\section*{Premises and claim}

I consider a classical system with $n$ coordinates and their momenta, $z=(q,p)$, and a twice continuously differentiable Hamiltonian $H(z,\lambda)$. The parameter follows a prescribed smooth schedule from $\lambda(0)=0$ to $\lambda(\tau)=1$, and I write $H_A$ and $H_B$ for the two end Hamiltonians. With $\beta=1/(k_BT)$ I define
\begin{equation}
Z_\lambda=\int e^{-\beta H(z,\lambda)}\,dz,\qquad F_\lambda=-k_BT\ln Z_\lambda ,
\end{equation}
and assume each $Z_\lambda$ finite. A constant normalising $dz$ cancels in $\Delta F=F_B-F_A$.

I draw the initial point $z_0$ from the canonical density $\rho_A=e^{-\beta H_A}/Z_A$. The isolated system then moves by
\begin{equation}\label{eq:ham}
\dot z=v(z,t)=\left(\partial_pH,\,-\partial_qH\right),
\end{equation}
whose solutions I assume to exist over the whole interval, forward and backward, from every phase point. I count work as positive when done on the system:
\begin{equation}\label{eq:work}
W_t=\int_0^t\dot\lambda\,\partial_\lambda H\big(z_{t'},\lambda(t')\big)\,dt',\qquad W=W_\tau .
\end{equation}
With brackets for the average over trajectories, I want to show the Jarzynski equality for any duration $\tau$:
\begin{equation}\label{eq:jar}
\left\langle e^{-\beta W}\right\rangle=\frac{Z_B}{Z_A}=e^{-\beta\Delta F}.
\end{equation}

\section*{Route 1: a change of variables}

I first express the work through the end points. Along a solution of \eqref{eq:ham},
\begin{equation}
\frac{dH}{dt}=\sum_i\left(\partial_{q_i}H\,\partial_{p_i}H-\partial_{p_i}H\,\partial_{q_i}H\right)+\dot\lambda\,\partial_\lambda H=\dot\lambda\,\partial_\lambda H ,
\end{equation}
so that
\begin{equation}\label{eq:ends}
W=H_B(z_\tau)-H_A(z_0).
\end{equation}

Next I need the Jacobian of the map $z_0\mapsto z_\tau$. Differentiating \eqref{eq:ham} with respect to $z_0$ shows that $M=\partial z_t/\partial z_0$ obeys $\dot M=(\partial v/\partial z)M$. Jacobi's formula for the derivative of a determinant gives
\begin{equation}\label{eq:liou}
\frac{d}{dt}\det M=(\nabla\cdot v)\det M,\qquad
\nabla\cdot v=\sum_i\left(\partial_{q_i}\partial_{p_i}H-\partial_{p_i}\partial_{q_i}H\right)=0 .
\end{equation}
Since $M$ starts as the identity, $\det M=1$ throughout: this is Liouville's theorem for a time-dependent Hamiltonian. The solutions are unique and can be continued backward, so the map takes phase space one-to-one onto itself.

The initial point fixes the whole trajectory, which makes the average an integral over $z_0$. Inserting \eqref{eq:ends}, I find that the initial Boltzmann factor cancels:
\begin{equation}\label{eq:subst}
\begin{aligned}
\left\langle e^{-\beta W}\right\rangle
&=\int\frac{e^{-\beta H_A(z_0)}}{Z_A}\,e^{-\beta[H_B(z_\tau)-H_A(z_0)]}\,dz_0\\
&=\frac{1}{Z_A}\int e^{-\beta H_B(z_\tau)}\,\frac{dz_\tau}{\det M}=\frac{Z_B}{Z_A}.
\end{aligned}
\end{equation}
This is \eqref{eq:jar}.

\section*{Route 2: an evolution equation for a weighted density}

Here I use neither \eqref{eq:ends} nor the map $z_0\mapsto z_\tau$. I also allow a Langevin thermostat with friction $\gamma\ge0$, the isolated system being the case $\gamma=0$. For $\gamma>0$ I take $H=\sum_ip_i^2/(2m)+U(q,\lambda)$ and add $-\gamma p_i\,dt+\sqrt{2\gamma mk_BT}\,d\eta_i$ to each $dp_i$, with independent Wiener processes $\eta_i$. A phase-space density $f$ then obeys $\partial_tf=\mathcal L_\lambda f$, with the Fokker--Planck operator
\begin{equation}\label{eq:fp}
\mathcal L_\lambda f=-\nabla\cdot(vf)+\gamma\sum_i\partial_{p_i}\left(p_if+mk_BT\,\partial_{p_i}f\right).
\end{equation}

I treat the accumulated work as one more coordinate $w$. By \eqref{eq:work} it moves with the velocity $\dot\lambda\,\partial_\lambda H$, which does not depend on $w$. Conservation of probability for the joint density $P(z,w,t)$ therefore reads
\begin{equation}
\partial_tP=\mathcal L_\lambda P-\dot\lambda\,\partial_\lambda H\,\partial_wP,\qquad P(z,w,0)=\rho_A(z)\,\delta(w).
\end{equation}
I multiply by $e^{-\beta w}$, integrate over $w$, and define
\begin{equation}
g(z,t)=\int e^{-\beta w}P(z,w,t)\,dw .
\end{equation}
Assuming that $e^{-\beta w}P$ vanishes as $|w|\to\infty$, I integrate by parts to get $\int e^{-\beta w}\partial_wP\,dw=\beta g$. Hence
\begin{equation}\label{eq:sink}
\partial_tg=\mathcal L_\lambda g-\beta\dot\lambda\,\partial_\lambda H\,g,\qquad g(z,0)=\rho_A(z).
\end{equation}

As a trial solution I take the instantaneous Boltzmann factor with the initial normalisation,
\begin{equation}
g_*(z,t)=\frac{e^{-\beta H(z,\lambda(t))}}{Z_A}.
\end{equation}
The flow term of \eqref{eq:fp} equals $\sum_i(\partial_{q_i}H\,\partial_{p_i}f-\partial_{p_i}H\,\partial_{q_i}f)$, which vanishes when $f$ is a function of $H$. The thermostat term vanishes because $mk_BT\,\partial_{p_i}g_*=-p_ig_*$. Thus $\mathcal L_\lambda g_*=0$, while direct differentiation gives $\partial_tg_*=-\beta\dot\lambda\,\partial_\lambda H\,g_*$. So $g_*$ satisfies \eqref{eq:sink}, including its initial condition.

For $\gamma=0$, equation \eqref{eq:sink} reduces along each characteristic to the linear ordinary equation $dg/dt=-\beta\dot\lambda\,\partial_\lambda H\,g$, whose solution is unique. For $\gamma>0$ I take uniqueness as a premise. Then $g=g_*$, and integration over $z$ gives \eqref{eq:jar} again:
\begin{equation}
\left\langle e^{-\beta W}\right\rangle=\int g(z,\tau)\,dz=\frac{Z_B}{Z_A}.
\end{equation}
Jensen's inequality, $\langle e^{-\beta W}\rangle\ge e^{-\beta\langle W\rangle}$, now implies $\langle W\rangle\ge\Delta F$.

\section*{Check on an Einstein crystal of aluminium}

I tie each of $N$ atoms to its lattice site by an isotropic spring, which gives $n=3N$ independent classical oscillators:
\begin{equation}
H=\sum_{i=1}^{n}\left[\frac{p_i^2}{2m}+\frac12m\,\omega(\lambda)^2q_i^2\right],\qquad Z_\lambda=\left(\frac{2\pi}{\beta\omega}\right)^{n}.
\end{equation}
With $r=\omega_B/\omega_A>1$, the target is $Z_B/Z_A=r^{-n}$, or $\Delta F=nk_BT\ln r$.

I isolate the crystal and ramp the springs with $\lambda=t/\tau$ and $1/\omega=(1-\lambda)/\omega_A+\lambda/\omega_B$. The rate $\mu=\dot\omega/\omega^2=(1-1/r)/(\omega_A\tau)$ is then constant. For one oscillator I introduce $u=(\sqrt{m\omega}\,q,\;p/\sqrt{m\omega})^{\mathsf T}$, so that its energy is $\omega|u|^2/2$. I also use the phase $\theta=\int_0^t\omega\,dt'$, which ends at $\Theta=(\ln r)/\mu$. Hamilton's equations become
\begin{equation}
\frac{du}{d\theta}=Gu,\qquad G=\begin{pmatrix}\mu/2&1\\-1&-\mu/2\end{pmatrix}.
\end{equation}
Since $G^2=-\nu^2I$ with $\nu^2=1-\mu^2/4$, the solution is $u_\tau=Su_0$ with
\begin{equation}
S=e^{G\Theta}=\cos(\nu\Theta)\,I+\frac{\sin(\nu\Theta)}{\nu}\,G ,
\end{equation}
continued analytically for $\mu\ge2$. From $\operatorname{tr}G=0$ and $\det G=\nu^2$ I get $\det S=1$.

The vector $\xi=\sqrt{\beta\omega_A}\,u_0$ has independent standard normal components, and the work on this oscillator is $\frac12k_BT\,\xi^{\mathsf T}(rS^{\mathsf T}S-I)\,\xi$. Gaussian integration over all the oscillators gives
\begin{equation}\label{eq:gauss}
\left\langle e^{-\beta W}\right\rangle=\left[\det\left(rS^{\mathsf T}S\right)\right]^{-n/2}=r^{-n},
\end{equation}
in agreement with \eqref{eq:jar} at every rate. The mean work is
\begin{equation}\label{eq:mean}
\langle W\rangle=nk_BT\,(rQ-1),\qquad Q=\frac12\operatorname{tr}S^{\mathsf T}S=1+\frac{\mu^2\sin^2(\nu\Theta)}{2\nu^2}.
\end{equation}
As $\tau\to0$, $S\to\operatorname{diag}(r^{1/2},r^{-1/2})$ and $Q\to(r+1/r)/2$. As $\tau\to\infty$, $\mu\to0$ and $Q\to1$.

For aluminium I use the compiled Debye temperature $T_D=428$~K (listed by Wikipedia). As a model assumption I equate $\omega_A^2$ to the mean square frequency of a Debye spectrum, $\frac35(k_BT_D/\hbar)^2$. This gives $\omega_A=43.4$~ps$^{-1}$ and, with $m=26.98$~amu, a spring constant $m\omega_A^2=84.4$~N/m. At $T=600$~K and $r=2$, the model has $\Delta F/N=107.5$~meV, and \eqref{eq:gauss} and \eqref{eq:mean} give the following values.

\begin{center}
\begin{tabular}{lccc}
$\tau$ (fs) & $Q$ & $\langle W\rangle/N$ (meV) & $-(k_BT/N)\ln\langle e^{-\beta W}\rangle$ (meV)\\
\hline
$\to0$ & 1.250 & 232.7 & 107.5\\
10 & 1.221 & 223.8 & 107.5\\
25 & 1.111 & 189.5 & 107.5\\
40 & 1.020 & 161.3 & 107.5\\
$\to\infty$ & 1 & 155.1 & 107.5
\end{tabular}
\end{center}

\section*{The sudden and slow limits}

In a sudden switch $z_\tau=z_0$, so \eqref{eq:ends} is the energy difference at a fixed phase point. Equation \eqref{eq:jar} becomes Zwanzig's formula, a canonical average in state $A$:
\begin{equation}
\Delta F=-k_BT\ln\left\langle e^{-\beta(H_B-H_A)}\right\rangle_A .
\end{equation}

For the slow limit I let the thermostat, with $\gamma>0$, represent a large bath, and I set $\lambda=t/\tau$. I make two assumptions about relaxation. First, as $\tau\to\infty$ the mean of $\partial_\lambda H$ tends uniformly in $\lambda$ to its canonical value $\langle\partial_\lambda H\rangle_\lambda$. Second, its covariance at two times is bounded by $Ce^{-|t-t'|/t_c}$, with $C$ and $t_c$ independent of $\tau$. Then \eqref{eq:work} gives
\begin{equation}
\operatorname{Var}W\le\frac{C}{\tau^2}\int_0^\tau\!\!\int_0^\tau e^{-|t-t'|/t_c}\,dt\,dt'\le\frac{2Ct_c}{\tau}\to0 .
\end{equation}
Differentiating $Z_\lambda$ shows that $dF_\lambda/d\lambda=\langle\partial_\lambda H\rangle_\lambda$. The work therefore converges in mean square to the thermodynamic integration formula,
\begin{equation}
W\to\int_0^1\langle\partial_\lambda H\rangle_\lambda\,d\lambda=\Delta F .
\end{equation}
For the crystal, equipartition gives $\langle\partial_\lambda H\rangle_\lambda=nk_BT\,d\ln\omega/d\lambda$, which integrates to $nk_BT\ln r$. Without the bath, \eqref{eq:mean} tends to $nk_BT(r-1)$ instead. In my model an infinitely slow isolated ramp thus leaves a mean work that exceeds $\Delta F$ by 47.6~meV per atom.

The mean work per atom of the isolated crystal, from \eqref{eq:mean}, is plotted against the ramp duration $\tau$ at $T=600$~K and $r=2$. It falls from the sudden value of 232.7~meV to the slow limit of 155.1~meV, which it touches whenever $\sin(\nu\Theta)=0$, with small and shrinking oscillations in between. It never approaches $\Delta F/N=107.5$~meV, the value that the exponential average \eqref{eq:gauss} yields at every duration.

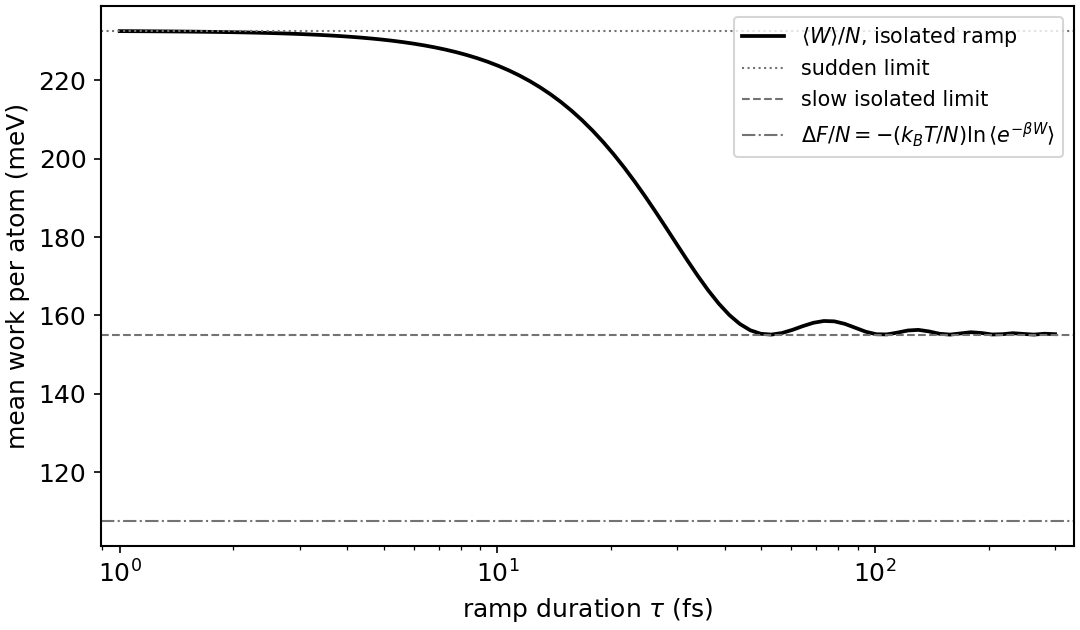

\section*{What each route assumes}

\paragraph{Both routes.} I used classical dynamics, a schedule independent of the trajectory, finite partition functions, and a canonical start at the temperature that appears in the exponent. To test the last premise I prepare the crystal at $T_0$ and switch suddenly. The Gaussian integral becomes
\begin{equation}
\left\langle e^{-\beta W}\right\rangle=\left[1+\frac{T_0}{T}\left(r^2-1\right)\right]^{-n/2},
\end{equation}
which differs from $r^{-n}$ when $T_0\ne T$. Neither route assumes slow driving or a final state in equilibrium at $T$. After the slow isolated ramp the crystal has mean energy $nrk_BT$, against $nk_BT$ in the canonical state $B$, and \eqref{eq:gauss} still holds.

\paragraph{Route 1.} I needed isolation to obtain \eqref{eq:ends}, a one-to-one map onto the whole phase space to fix the range of integration, and a unit Jacobian. A Hamiltonian bath can be included in $z$; the partition functions then belong to system and bath together. The substitution \eqref{eq:subst} holds for any map with these two properties if I define $W$ by \eqref{eq:ends}. A velocity Verlet step is a succession of shears in $p$ and in $q$, each invertible with unit Jacobian. With that definition of $W$, the equality therefore holds at any step size.

\paragraph{Route 2.} I needed a Markov evolution with $\mathcal L_\lambda e^{-\beta H}=0$ at each frozen $\lambda$, a vanishing boundary term in $w$, and uniqueness for \eqref{eq:sink}. Energy balance and invertible trajectories are not among these conditions, so the route covers the thermostatted system, with $W$ defined by \eqref{eq:work}. If I replace $T$ in \eqref{eq:fp} by a bath temperature $T'$, I get
\begin{equation}
\mathcal L_\lambda g_*=\gamma\left(1-\frac{T'}{T}\right)\sum_i\partial_{p_i}(p_ig_*).
\end{equation}
For $\gamma>0$ this route therefore requires the bath to be at the temperature of the initial ensemble. At $\gamma=0$ the stationarity condition holds automatically, \eqref{eq:work} equals \eqref{eq:ends}, and the two routes prove the same statement.